# Oral examination: finding the rest shape of a dust chain

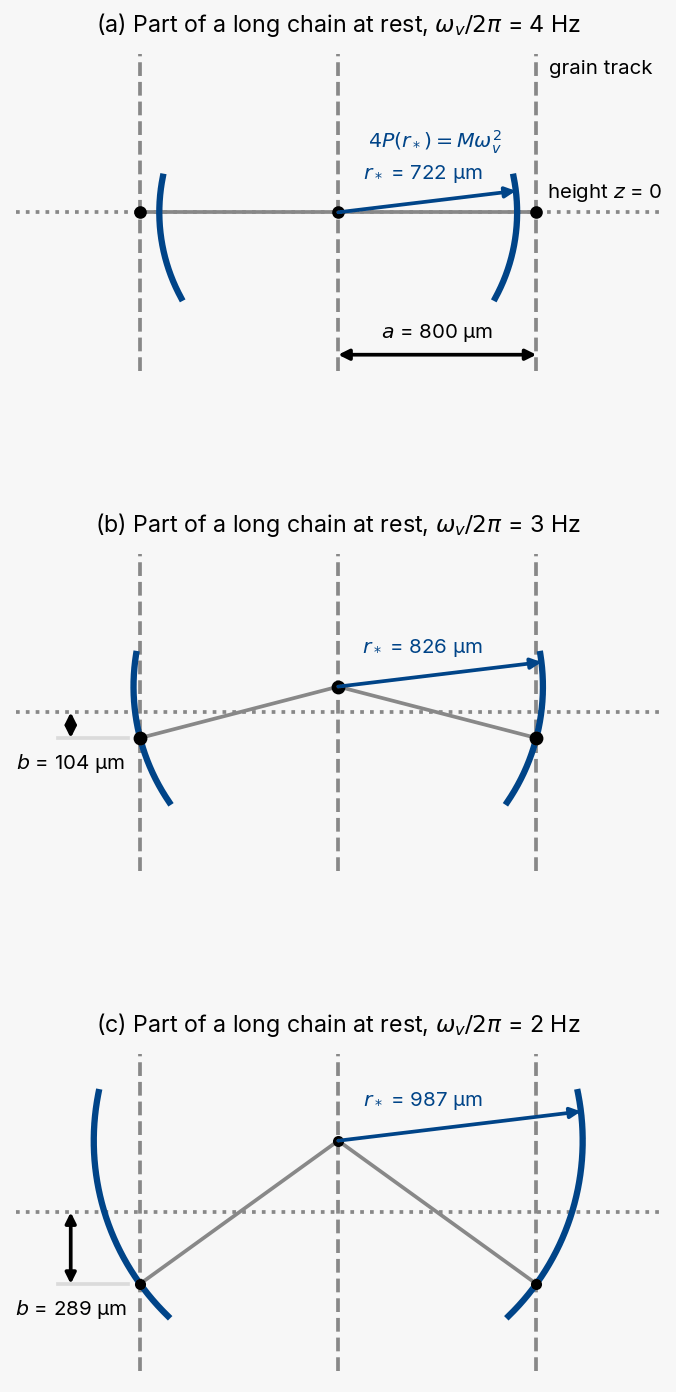

**Examiner:** These are model dust grains with fixed charge and screened repulsion between nearest neighbours. Each grain moves only along its vertical track. How is the rest shape constructed?

**Student:** In a zigzag, grains sit at heights $\pm b$. Confinement pulls each back with $M\omega_v^2 b$, where $M$ is its mass and $\omega_v$ the vertical frequency of a lone grain. With $P(r)$ the repulsive force divided by distance $r$, two neighbours push it away with $2P(r)\cdot 2b$. The $b$ cancels, so $\omega_v$ alone fixes the bond length $r_*$. I draw that radius around a grain, and the neighbours sit where the arc cuts their tracks.

**Examiner:** Calculate $b$ in panel (c).

**Student:** Pythagoras: $b=\sqrt{987^2-800^2}=578$ µm.

**Examiner:** Where does the blue arrow start?

**Student:** On the raised grain, not on the dotted line. So 578 µm is the full drop to the neighbour, and the dotted line halves it. That agrees with the label.

**Examiner:** And panel (a)?

**Student:** The arc never reaches the neighbouring tracks. Even at the closest possible distance, $a$, repulsion is too weak to beat confinement, and $P$ only falls with distance. The chain stays straight.

**Examiner:** Estimate the frequency at which it buckles.

**Student:** The arc must just touch the tracks, so $r_*=800$ µm. Interpolating between (a) and (b) gives $3+26/104=3.25$ Hz.

**Examiner:** The full equation gives 3.22 Hz, weaker confinement than an ordinary sheath provides. Now keep 2 Hz and move the tracks apart.

**Student:** The arc in (c) stays as it is, since $a$ doesn't enter $r_*$. The crossing climbs along it, so the zigzag flattens at constant bond length. It vanishes when the tracks reach the arc's widest point.

**Examiner:** What if the grains could slide sideways?

**Student:** Then the construction doesn't guarantee stability. With nearest neighbours only, a long uniform zigzag would bunch up.